# Spin precession length of a hole in a Ge/Si core-shell wire

In a one-dimensional subband with a parabolic dispersion and a spin coupling linear in wave number, a spin turns by an angle set by its displacement along the wire, whatever the energy. For effective mass $m$ and coupling strength $\alpha$ the angle over a length $L$ and the length of a full turn are

$$\theta=\frac{2m\alpha L}{\hbar^2},\qquad L_{2\pi}=\frac{\pi\hbar^2}{m\alpha}.$$

## Premises and conventions

1. The hole occupies one subband of a straight, uniform wire along $x$. At $k=0$ the subband is a twofold Kramers doublet, well separated from the other subbands.
2. There is no magnetic field, so time reversal is a symmetry.
3. The doublet Hamiltonian is kept to second order in $k$.
4. Any additional potential $V(x)$ is independent of spin and smooth enough for the envelope-function description.

Energies are hole energies, which increase into the valence band. We assume a subband with $m>0$. Energy zero is the doublet at $k=0$. "Spin" means the pseudospin of the doublet: the Pauli matrices $\sigma_1,\sigma_2,\sigma_3$ act on its two states, and their axes are directions in pseudospin space.

## Step 1: the Hamiltonian from symmetry

Take as basis a state $|1\rangle$ of the doublet and its partner $|2\rangle=T|1\rangle$, where $T$ is time reversal and $T^2=-1$. Since $T$ is antilinear,

$$T\left(c_1|1\rangle+c_2|2\rangle\right)=-c_2^*|1\rangle+c_1^*|2\rangle .$$

On the column $(c_1,c_2)$ this is $-i\sigma_2$ times complex conjugation. Time reversal also changes $k$ into $-k$, so the symmetry requires

$$\sigma_2H^*(k)\sigma_2=H(-k).$$

Any Hermitian $2\times2$ matrix can be written as $H(k)=h_0(k)+\mathbf h(k)\cdot\boldsymbol\sigma$ with real coefficients. Because $\sigma_2\sigma_j^*\sigma_2=-\sigma_j$ for $j=1,2,3$, the condition makes $h_0$ even and $\mathbf h$ odd in $k$. To second order this leaves

$$H=\frac{\hbar^2k^2}{2m}+k\,\mathbf a\cdot\boldsymbol\sigma .$$

Write $\mathbf a=\alpha\mathbf n$ with $\alpha=|\mathbf a|$ and a unit vector $\mathbf n$, and let $\sigma_n=\mathbf n\cdot\boldsymbol\sigma$. For $\alpha>0$,

$$H=\frac{\hbar^2k^2}{2m}+\alpha k\,\sigma_n. \tag{1}$$

### When the linear term can exist

Suppose the wire has an inversion centre. Parity commutes with $T$, so both states of the doublet have the same parity, and parity acts on the doublet as $+1$ or $-1$. It also reverses $k$. Hence $H(-k)=H(k)$, and $\mathbf a=0$.

Ge and Si are both compiled with the diamond structure (Wing 2021), which has inversion centres at the bond midpoints. The same argument therefore removes the bulk Dresselhaus term from both solids. For the wire we assume a cross-section and atomic arrangement with an inversion centre at zero electric field. A transverse electric field removes that centre and permits $\alpha\neq0$.

## Step 2: two wave numbers at one energy

The operator $\sigma_n$ commutes with $H$ and has eigenvalues $s=\pm1$. Define

$$k_{\rm so}=\frac{m\alpha}{\hbar^2},\qquad E_{\rm so}=\frac{\hbar^2k_{\rm so}^2}{2m}.$$

Since $\alpha=\hbar^2k_{\rm so}/m$, completing the square in (1) gives

$$E_s(k)=\frac{\hbar^2}{2m}\left(k+s\,k_{\rm so}\right)^2-E_{\rm so}. \tag{2}$$

These are two equal parabolas displaced by $\mp k_{\rm so}$. For $E>-E_{\rm so}$ let

$$q=\sqrt{\frac{2m(E+E_{\rm so})}{\hbar^2}}>0 .$$

The velocity is $v_s=\hbar^{-1}dE_s/dk=\hbar(k+s\,k_{\rm so})/m$. A right-moving state has $v_s>0$, which selects the root $k+s\,k_{\rm so}=q$ of (2):

$$k_s=q-s\,k_{\rm so}. \tag{3}$$

Both right movers have the velocity $\hbar q/m$. Their wave numbers differ by

$$k_--k_+=2k_{\rm so}=\frac{2m\alpha}{\hbar^2}. \tag{4}$$

The energy enters through $q$, and $q$ cancels in the difference.

The wave numbers in (3) carry signs. For $-E_{\rm so}<E<0$ we have $q<k_{\rm so}$, so $k_+$ is negative although the state moves to the right. Equation (4) still holds there. Subtracting the magnitudes $|k_s|$ in this range would give $2q$, which is a different quantity.

## Step 3: from phase difference to rotation

Let a right-moving hole have the spinor $\chi=c_+|+\rangle+c_-|-\rangle$ at $x=0$, where $\sigma_n|\pm\rangle=\pm|\pm\rangle$. At fixed energy each component acquires its own phase:

$$\psi(x)=c_+e^{ik_+x}|+\rangle+c_-e^{ik_-x}|-\rangle
=e^{iqx}\,e^{-ik_{\rm so}x\sigma_n}\chi. \tag{5}$$

A rotation of a spin-½ by an angle $\theta$ about $\mathbf n$ is $e^{-i\theta\sigma_n/2}$. Comparison with (5) at $x=L$ gives

$$\theta(L)=2k_{\rm so}L=\frac{2m\alpha L}{\hbar^2}. \tag{6}$$

As an explicit case, choose $\mathbf n$ along axis 2 and start with the spin along axis 3. The spinor part becomes $(\cos\tfrac{\theta}{2},\sin\tfrac{\theta}{2})$, and therefore

$$\langle\sigma_1\rangle=\sin\theta,\qquad\langle\sigma_2\rangle=0,\qquad\langle\sigma_3\rangle=\cos\theta. \tag{7}$$

The spin direction repeats when $\theta$ grows by $2\pi$:

$$L_{2\pi}=\frac{\pi}{k_{\rm so}}=\frac{\pi\hbar^2}{m\alpha}. \tag{8}$$

Two details follow from (5):

- After one period the spinor factor is $e^{-i\pi\sigma_n}=-1$. The spinor changes sign while the spin direction is restored.
- The component of the spin along $\mathbf n$ is conserved. A spin prepared along $\pm\mathbf n$ does not change direction.

### The same angle from precession in time

The wave number $q$ lies midway between $k_+$ and $k_-$. The spin splitting at $q$ is $2\alpha q$, which corresponds to the precession frequency $2\alpha q/\hbar$. The travel time over $L$ is $mL/(\hbar q)$. Their product is

$$\frac{2\alpha q}{\hbar}\,\frac{mL}{\hbar q}=\frac{2m\alpha L}{\hbar^2}.$$

A faster hole precesses faster in time and spends less time on the way, and the two factors of $q$ cancel.

## Step 4: the result with a potential along the wire

Gates can add a potential $V(x)$. In the envelope equation $k$ becomes $-i\,d/dx$, and (1) can be written as

$$H=\frac{\hbar^2}{2m}\left(-i\frac{d}{dx}+k_{\rm so}\sigma_n\right)^2-E_{\rm so}+V(x). \tag{9}$$

Set $\psi(x)=U(x)\varphi(x)$ with $U=e^{-ik_{\rm so}x\sigma_n}$. Since $-i\,dU/dx=-k_{\rm so}\sigma_nU$,

$$\left(-i\frac{d}{dx}+k_{\rm so}\sigma_n\right)U\varphi=U\left(-i\frac{d\varphi}{dx}\right).$$

Applying the bracket twice, and using that $V$ commutes with $U$, turns $H\psi=E\psi$ into

$$-\frac{\hbar^2}{2m}\frac{d^2\varphi}{dx^2}+V(x)\varphi=(E+E_{\rm so})\varphi. \tag{10}$$

No spin matrix remains in (10). If the boundary conditions on $\varphi$ do not act on spin either, there are solutions $\varphi=f(x)\chi$ with a scalar function $f$, and

$$\psi(x)=f(x)\,e^{-ik_{\rm so}x\sigma_n}\chi .$$

The energy, the potential and the boundary conditions enter through $f$. Wherever $f\neq0$, the spin direction is that of $\chi$ turned by $2k_{\rm so}x$. This covers reflected waves and the decaying wave under a barrier. A hole that returns to its starting point has its rotation undone, because the angle depends on position.

## Step 5: which premise fixes the energy independence

The next term odd in $k$ that time reversal allows is cubic. Add $\gamma k^3\sigma_n$ to (1) and work to first order in $\gamma$ at fixed energy. The slope of each unperturbed branch at $k_s$ is $\hbar^2q/m$, so the wave number shifts by

$$\delta k_s=-s\,\frac{m\gamma k_s^3}{\hbar^2q}.$$

With (3), the sum of cubes is $k_+^3+k_-^3=2q(q^2+3k_{\rm so}^2)$. The difference in (4) therefore changes by

$$\delta(k_--k_+)=\frac{2m\gamma}{\hbar^2}\left(q^2+3k_{\rm so}^2\right). \tag{11}$$

This correction contains $q^2$ and so depends on energy. The energy independence of (8) thus rests on premise 3, which omits the cubic term.

## Step 6: Rashba and Dresselhaus coupling in a layer

The derivation from (1) onwards also applies to plane waves along one line in a two-dimensional layer. Consider a model (001) layer without bulk inversion symmetry, with a spin-½ band, isotropic mass $m$, and axes $x\parallel[100]$, $y\parallel[010]$. We use the sign convention

$$H_{\rm so}=\alpha\,(k_y\sigma_x-k_x\sigma_y)+\beta\,(k_x\sigma_x-k_y\sigma_y),$$

where $\alpha$ and $\beta$ may now have either sign. For $(k_x,k_y)=k(\cos\phi,\sin\phi)$ this is $k\,\mathbf a\cdot\boldsymbol\sigma$ with

$$a_x=\alpha\sin\phi+\beta\cos\phi,\qquad a_y=-\alpha\cos\phi-\beta\sin\phi .$$

Squaring and adding gives

$$|\mathbf a|^2=\alpha^2+\beta^2+2\alpha\beta\sin2\phi. \tag{12}$$

The direction of $\mathbf a$ is fixed along a given line, so the strength $\alpha$ in (6) and (8) is replaced by $|\mathbf a|$:

| Line | $\phi$ | Strength | Full-turn length |
|---|---|---|---|
| $[110]$ | $\pi/4$ | $\lvert\alpha+\beta\rvert$ | $\pi\hbar^2/(m\lvert\alpha+\beta\rvert)$ |
| $[1\bar10]$ | $-\pi/4$ | $\lvert\alpha-\beta\rvert$ | $\pi\hbar^2/(m\lvert\alpha-\beta\rvert)$ |

Reversing the sign convention of one of the two terms exchanges the two rows. For $\alpha=\beta$ a spin does not rotate along $[1\bar10]$, and the full-turn length there is infinite.

## Numerical illustration: a model Ge/Si hole wire

Take an assumed hole mass of 0.1 $m_e$ and an assumed coupling $\alpha=$ 20 meV nm, produced by a transverse electric field. The results belong to this model wire.

The definitions of Step 2 give $k_{\rm so}=$ 0.0262 nm⁻¹ and $E_{\rm so}=$ 0.262 meV. Equation (3) then gives the right-moving wave numbers at three energies, the first of which is $-E_{\rm so}/2$:

| $E$ (meV) | $k_+$ (nm⁻¹) | $k_-$ (nm⁻¹) | $k_--k_+$ (nm⁻¹) |
|---|---|---|---|
| −0.131 | -0.0077 | 0.0448 | 0.0525 |
| 1 | 0.0313 | 0.0838 | 0.0525 |
| 10 | 0.1379 | 0.1904 | 0.0525 |

The wave numbers change from row to row, and their difference stays the same. From (8), the full-turn length is $L_{2\pi}=$ 120 nm at all three energies.

The energy $E_s(k)$ of the two spin branches is plotted against wave number for the model wire, with the mass fixed at 0.1 $m_e$ and the coupling at 20 meV nm; horizontal lines mark the first two energies of the table. The right-moving states lie where a line crosses the rising part of each curve, and these two crossings are equally far apart on both lines. On the lower line the crossing for $s=+1$ is at negative $k$.

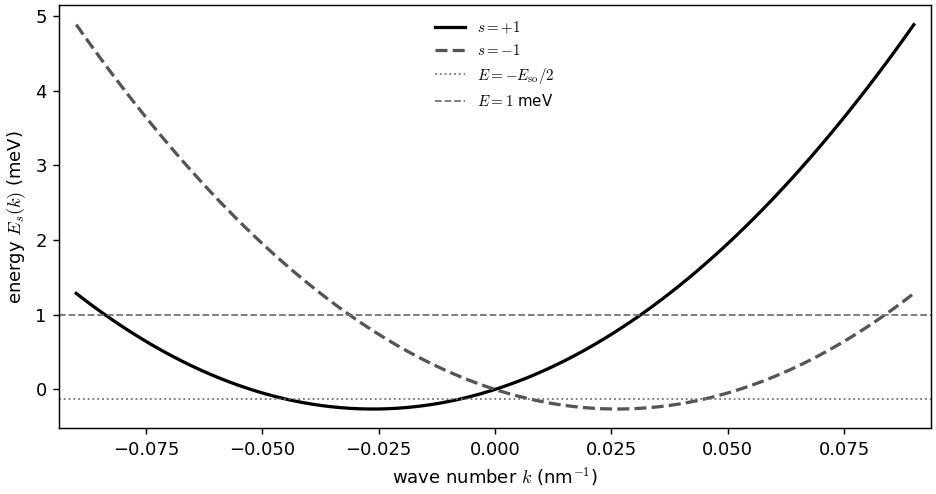

Over a wire section of 50 nm, equation (6) gives a rotation of 150 degrees. With $\mathbf n$ along axis 2, as in (7), a spin that enters along axis 3 leaves with $\langle\sigma_3\rangle=$ −0.869 and $\langle\sigma_1\rangle=$ 0.494.